# Tunnelling exponent from an area and from a current

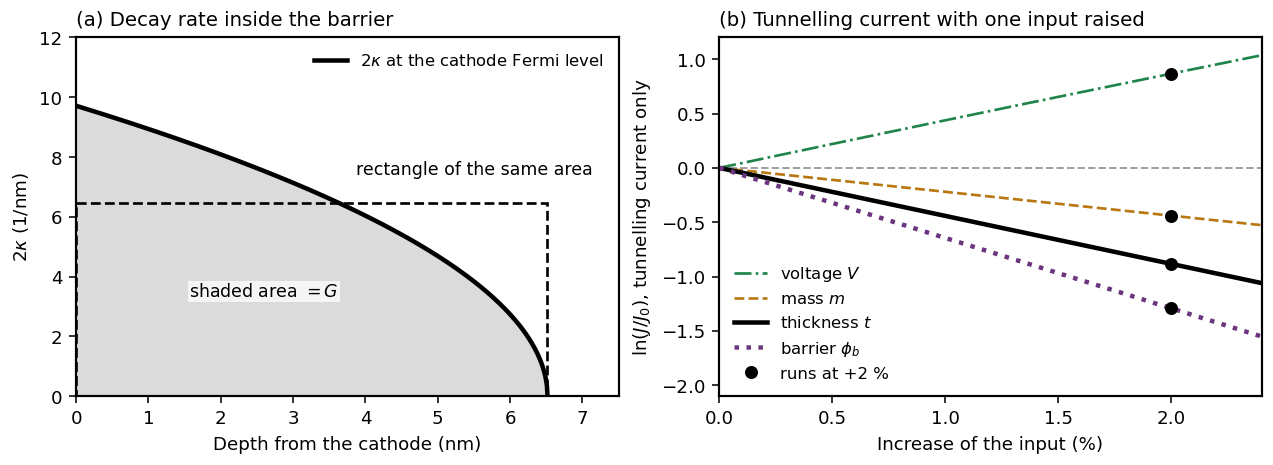

**Exercise**

A WKB model describes electrons tunnelling through a silicon-nitride-like film of thickness $t$ at 2.2 V. The electron's probability density decays at the local rate $2\kappa$. At fixed voltage, the tunnelling current density is $J\propto t^{-2}e^{-G}$; $J_0$ is its value before any input is raised.

1. Find $G$ from panel (a).
2. How does the shaded area change when $t$ grows by 2 % at fixed voltage?
3. Find $G$ again, using only the thickness line in panel (b), and compare.

**Solution**

1. The dashed rectangle has the shaded area. Its sides read about 6.5 nm and 6.5 nm⁻¹, so $G\approx6.5\times6.5\approx42$.

2. The same voltage drop is spread over a thicker film. All depths stretch by 2 % while the heights of the curve stay fixed, so $G$ grows by 2 %.

3. The dot on the solid black line lies near $-0.88$. Hence

$$-0.88=-2\ln1.02-0.02\,G,$$

$$G\approx\frac{0.88-0.04}{0.02}=42.$$

The two values agree. Two currents thus give the area under the decay curve without knowledge of barrier height or mass. In a real film, leakage through traps must first be separated out, since it follows a different thickness law.

The calculation behind this needed 0.02 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
